# Thermal loss of a monolayer by growing holes: the assumption $E\gg k_BT$

## Statement

A monolayer loses molecules at the edges of circular holes. In a linear heating ramp, the loss rate peaks at the temperature $T_p$, where the relative coverage is

$$\theta_p=\exp\!\left[-\frac{1+g(\varepsilon)}{2}\right],\qquad g(\varepsilon)=\int_0^\infty\frac{e^{-w}}{(1+\varepsilon w)^2}\,dw,\qquad \varepsilon=\frac{k_BT_p}{E}.$$

The assumption $E\gg k_BT$ replaces $g$ by 1. This gives $\theta_p=e^{-1}$, or 0.37, and a leading peak temperature $T_0$ defined by

$$\frac{E}{k_BT_0^2}=\sqrt{\pi n}\,\frac{v_0}{b}\,e^{-E/k_BT_0}.$$

When the assumption is dropped, the first corrections are, with $\varepsilon_0=k_BT_0/E$,

$$\theta_p= e^{-1}\left[1+\varepsilon_0+O(\varepsilon_0^2)\right],\qquad T_p= T_0\left[1+\tfrac32\varepsilon_0^2+O(\varepsilon_0^3)\right].$$

The coverage changes in first order and the peak temperature in second order.

## Premises and conventions

- The hole centres are randomly and independently placed, with mean number $n$ per area on a large surface.
- All holes are present at the start with zero radius, and they may overlap.
- Every radius grows at $v=v_0e^{-E/k_BT}$, with constant $v_0$ and with $E$ as an energy per molecule.
- The ramp is $dT/dt=b$, with constant $b>0$.
- $\theta$ is the coverage divided by its initial value, and the rate is $-d\theta/dt$.

A point is still covered if no centre lies within the distance $r$ of it. The number of centres in that disc follows a Poisson distribution with mean $\pi nr^2$, so

$$\theta=e^{-\pi nr^2}.$$

At constant temperature $r=vt$, and the rate $2\pi nv^2t\,e^{-\pi nv^2t^2}$ peaks at $\pi nv^2t^2=\tfrac12$. The coverage there is $e^{-1/2}$, or 0.61. This isothermal result does not use $E\gg k_BT$.

## Where the assumption enters

In the ramp, let a prime denote $d/dT$. The rate is proportional to $rr'e^{-\pi nr^2}$. Setting its logarithmic derivative to zero and multiplying by $r/r'$ gives

$$1+\frac{r\,r''}{r'^2}=2\pi nr^2 .$$

Since $r'=(v_0/b)e^{-E/k_BT}$, the ratio $r''/r'=E/(k_BT^2)$ holds without approximation. The remaining factor $r/r'$ needs the radius itself, and this is where the assumption enters.

Take the radius integral from $T=0$ and substitute $E/k_BT'=E/k_BT+w$:

$$r(T)=\frac{v_0}{b}\int_0^T e^{-E/k_BT'}dT'=\frac{v_0}{b}\,\frac{k_BT^2}{E}\,e^{-E/k_BT}\,g\!\left(\frac{k_BT}{E}\right).$$

Hence $r\,r''/r'^2=g$, and the peak condition becomes

$$\pi nr^2=\frac{1+g}{2},$$

which proves the formula for $\theta_p$. There is one peak: as $T$ rises, $g$ falls, while $\pi nr^2$ grows from zero without bound.

The function $g$ also connects the two coverages. It tends to 1 as $\varepsilon\to0$, which gives $e^{-1}$. It is smaller than $\int_0^\infty(1+\varepsilon w)^{-2}dw=1/\varepsilon$, so it tends to 0 as $\varepsilon\to\infty$. The peak coverage then tends to the isothermal value $e^{-1/2}$, because the growth speed no longer depends on temperature.

## Derivation of the first correction

**Coverage.** For $x\ge0$, Taylor's theorem gives $1-2x\le(1+x)^{-2}\le1-2x+3x^2$. With $x=\varepsilon w$, integration against $e^{-w}$ yields

$$1-2\varepsilon\le g(\varepsilon)\le1-2\varepsilon+6\varepsilon^2 .$$

The peak coverage is therefore enclosed by

$$e^{-1+\varepsilon-3\varepsilon^2}\le\theta_p\le e^{-1+\varepsilon},$$

and its first relative correction is $+\varepsilon$. Replacing $\varepsilon$ by $\varepsilon_0$ leaves this order unchanged, as the temperature result below shows.

The full peak coverage leaves $e^{-1}$ along the straight line of the first correction and then bends below it. Both are plotted against $\varepsilon$, the only parameter on which $\theta_p$ depends. At $\varepsilon=1/2$ the full condition gives 0.46, whereas the first correction gives 0.55.

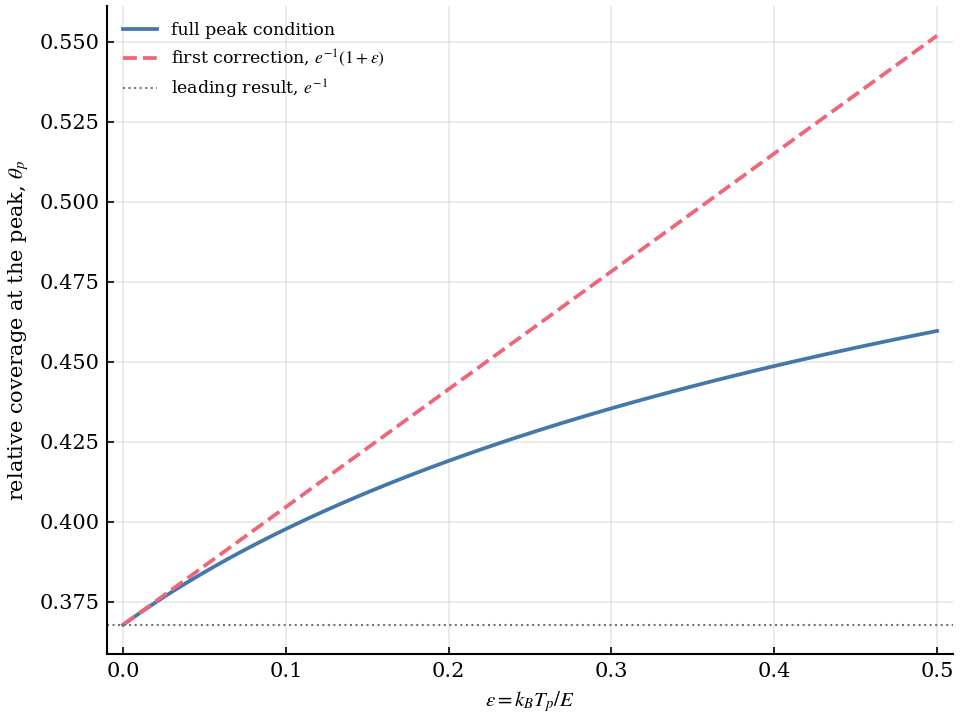

**Temperature.** Inserting $r$ into the peak condition gives

$$\sqrt{\pi n}\,\frac{v_0}{b}\,\frac{k_BT_p^2}{E}\,e^{-E/k_BT_p}=Q,\qquad Q=\frac{1}{g}\sqrt{\frac{1+g}{2}}=1+\tfrac32\varepsilon+O(\varepsilon^2).$$

The leading equation has 1 in place of $Q$. Write $y_p=E/k_BT_p$ and $y_0=E/k_BT_0$. Taking logarithms of both equations and subtracting gives

$$y_0+2\ln y_0=y_p+2\ln y_p+\ln Q .$$

Because $g<1$, $Q>1$. The function $y+2\ln y$ increases with $y$, so $y_0>y_p$ and the peak lies above $T_0$. To lowest order $y_0-y_p=3/(2y_0)$, and therefore

$$\frac{T_p}{T_0}=\frac{y_0}{y_p}=1+\frac{3}{2y_0^2}+O(y_0^{-3}).$$

## Size for an alkyl monolayer on Si(111)

The model monolayer has $n$ = 1 × 10¹⁰ per cm² and is ramped at 2 K/s. Its barrier $E$ = 1.6 eV and prefactor $v_0$ = 1000 m/s are assumed, so the results below belong to this model.

The leading equation gives $E/k_BT_0$ = 26.2 and $\varepsilon_0$ = 0.0382. The three levels of the calculation compare as follows.

| Quantity | Leading result | With first correction | Full peak condition |
|---|---:|---:|---:|
| Relative coverage at the peak | 0.3679 | 0.3819 | 0.3808 |
| Peak temperature (K) | 708.60 | 710.15 | 709.96 |

The first correction raises the peak coverage by 3.8 % of its leading value; the full condition raises it by 3.5 %. The first correction to the temperature is 1.55 K, compared with a full shift of 1.35 K.

The lower limit $T=0$ does not affect these figures. For an assumed ramp start at 300 K, the growth added below the start is a fraction 5.6 × 10⁻¹⁷ of the radius at the peak.

## Consequence for a prefactor obtained from the peak

Suppose $T_p$, $E$, $n$ and $b$ are known and the leading equation is solved for the prefactor. It returns

$$v_{\mathrm{lead}}=\frac{bE}{k_BT_p^2\sqrt{\pi n}}\,e^{E/k_BT_p}=\frac{v_0}{Q}.$$

The inferred prefactor is too small by the fraction $1-1/Q=\tfrac32\varepsilon+O(\varepsilon^2)$. In the model, $v_{\mathrm{lead}}$ = 948 m/s, which is 5.2 % below the assumed $v_0$. Multiplying $v_{\mathrm{lead}}$ by $1+\tfrac32\varepsilon$ removes the first-order error and gives 1002 m/s.